\section*{Problem}

In a Hückel model of s-indacene the twelve perimeter atoms are numbered 1 to 12 in order, and the cross bonds are 1--5 and 7--11. The reference structure has mirror symmetry about the axes through atoms 3, 9 and 6, 12, and all 14 bonds are equally long. There are twelve $\pi$ electrons, equal Coulomb integrals set to zero, and no overlap. Every bond has the resonance integral $\beta+\beta' x_b$, where $\beta<0$, $\beta'>0$ and $x_b$ is the change in its length. Every bond also has a $\sigma$ energy of curvature $k$. The $x_b$ are independent coordinates.

The following data were made for this exercise and rounded. Their standard errors are independent.

\begin{itemize}
\item HOMO--LUMO gap: $G=1.55\pm0.03$ eV.
\item Curvature along the uniform stretch, all $x_b=s/\sqrt{14}$: $K_0=24.0\pm0.4$ eV\,\AA$^{-2}$.
\item Curvature along the bond-fixation direction $v$ found in part (b): $K_1=3.1\pm0.3$ eV\,\AA$^{-2}$.
\end{itemize}

A curvature is $d^2E/ds^2$ for $x=su$ with $|u|=1$. Find $k$, $\beta$, $\beta'$ and the critical polarisability, with their errors. Decide whether the reference structure is stable along $v$.

\section*{Solution}

\textbf{(a) Criterion.} Let $p_b$ be the $\pi$ bond orders. The Hellmann--Feynman theorem gives $\partial E_\pi/\partial\beta_b=2p_b$, so the Hessian of $E_\pi$ in the resonance integrals is $2\,\partial p_b/\partial\beta_c$. Define the dimensionless bond-bond polarisability matrix
\begin{equation}
\Lambda_{bc}=-|\beta|\,\frac{\partial p_b}{\partial\beta_c}.
\end{equation}
Since $\beta$ is linear in the bond length,
\begin{equation}
K_u=k-\frac{2\beta'^2}{|\beta|}\,u^{T}\Lambda u .
\end{equation}
Along directions without a gradient, the structure is unstable if an eigenvalue of $\Lambda$ exceeds
\begin{equation}
\lambda_c=\frac{k|\beta|}{2\beta'^2},
\end{equation}
and the eigenvector is the distortion.

\textbf{(b) Polarisability.} Write the orbital energies as $-|\beta|x_i$, where $x_i$ are the eigenvalues of the adjacency matrix. Its characteristic polynomial is
\begin{equation}
x(x-2)(x^2+x-1)^2(x^2+x-3)(x^4-x^3-5x^2+2x+4).
\end{equation}
Six roots are positive and hold the twelve electrons. The smallest of them is $\tau=(\sqrt5-1)/2$, and the next root below is 0. Hence $G=\tau|\beta|$.

A distortion odd under both mirrors leaves the cross bonds unchanged. Along the perimeter, from bond 1--2 onwards, it has the pattern
\begin{equation}
u=\tfrac12(a,-b,b,-a,c,-c,\;a,-b,b,-a,c,-c),
\end{equation}
with $a^2+b^2+c^2=1$. The gradient at the reference structure is even under both mirrors, so it has no component along $u$.

Let $D_u$ be the symmetric matrix with entry $u_b$ at the two atoms of bond $b$, and let $c_i$ be the normalised orbitals. Second-order perturbation theory gives
\begin{equation}
u^T\Lambda w=2\sum_{i}^{\rm occ}\sum_{j}^{\rm virt}\frac{(c_i^TD_uc_j)(c_i^TD_wc_j)}{x_i-x_j}.
\end{equation}
In the coordinates $(a,b,c)$ this is
\begin{equation}
\Lambda=\begin{pmatrix}
0.572&0.488&0.488\\
0.488&0.789&0.387\\
0.488&0.387&0.619
\end{pmatrix}.
\end{equation}
Its largest eigenvalue is $\lambda=1.573$, with eigenvector $v=(0.567,0.621,0.542)$. The three components have one sign, so bonds lengthen and shorten alternately around the perimeter.

\textbf{(c) Inversion.} Scaling all resonance integrals by one factor leaves the orbitals, and hence every $p_b$, unchanged. The uniform stretch therefore has polarisability zero, and $K_0=k$. Along $v$, $K_1=k-2\beta'^2\lambda/|\beta|$. Thus
\begin{equation}
k=K_0,\qquad |\beta|=\frac{G}{\tau},\qquad
\beta'=\sqrt{\frac{|\beta|(K_0-K_1)}{2\lambda}},\qquad
\lambda_c=\frac{\lambda K_0}{K_0-K_1}.
\end{equation}
The gap cancels from $\lambda_c$.

\textbf{(d) Errors.} To first order in the errors, $\sigma_k=\sigma_0$ and $\sigma_{|\beta|}=\sigma_G/\tau$. Differentiating $\ln\beta'$ gives
\begin{equation}
\left(\frac{\sigma_{\beta'}}{\beta'}\right)^2=\frac14\left[\left(\frac{\sigma_G}{G}\right)^2+\frac{\sigma_0^2+\sigma_1^2}{(K_0-K_1)^2}\right].
\end{equation}
For the critical value,
\begin{equation}
\frac{\partial\lambda_c}{\partial K_0}=-\frac{\lambda K_1}{(K_0-K_1)^2},\qquad
\frac{\partial\lambda_c}{\partial K_1}=\frac{\lambda K_0}{(K_0-K_1)^2},
\end{equation}
so that
\begin{equation}
\sigma_{\lambda_c}=\frac{\lambda\sqrt{K_1^2\sigma_0^2+K_0^2\sigma_1^2}}{(K_0-K_1)^2}.
\end{equation}
The error of $K_1$ contributes more to $\sigma_{\lambda_c}$ than that of $K_0$.

\textbf{(e) Results.}
\begin{align}
k&=24.0\pm0.4\ \text{eV\,\AA}^{-2},\\
\beta&=-2.51\pm0.05\ \text{eV},\\
\beta'&=4.08\pm0.06\ \text{eV\,\AA}^{-1},\\
\lambda_c&=1.806\pm0.026.
\end{align}

\textbf{(f) Decision.} The margin is
\begin{equation}
\lambda_c-\lambda=\frac{\lambda K_1}{K_0-K_1}=0.233,
\end{equation}
which is 8.9 times $\sigma_{\lambda_c}$. Since $\lambda<\lambda_c$, the reference structure is stable along $v$. As $\lambda$ is the largest eigenvalue in its symmetry block, the structure is also stable against every distortion odd under both mirrors.

The curvature along $v$ falls fastest with $\beta'$ and reaches zero at 4.37 eV Å$^{-1}$, above the value 4.08 eV Å$^{-1}$ found from the data. The plot shows $K_u$ along the three eigenvectors of $\Lambda$ in this symmetry block, with $k=24.0$ eV Å$^{-2}$ and $|\beta|=2.51$ eV held fixed. Along the other two eigenvectors the curvature stays positive over the whole range shown.

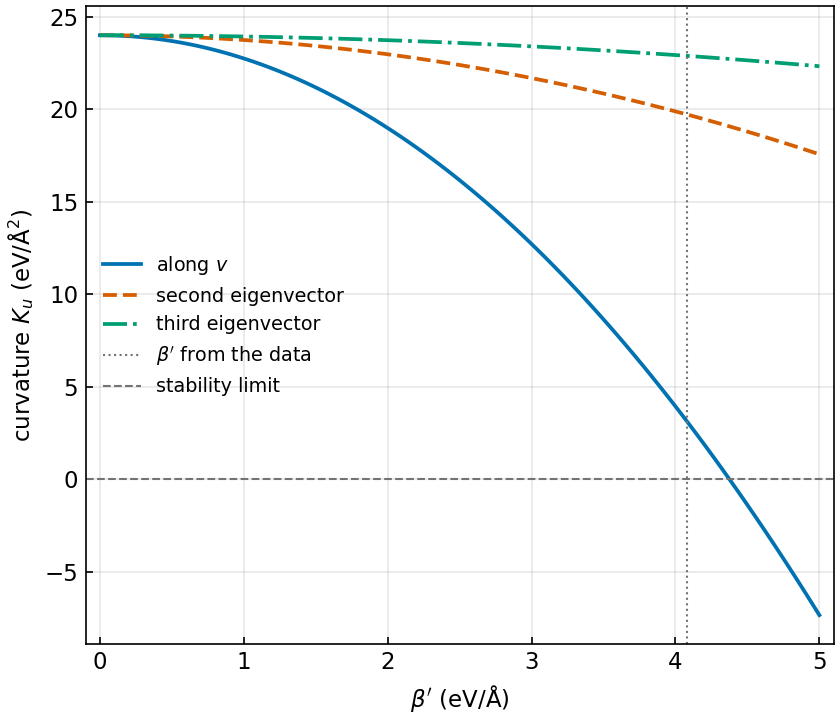

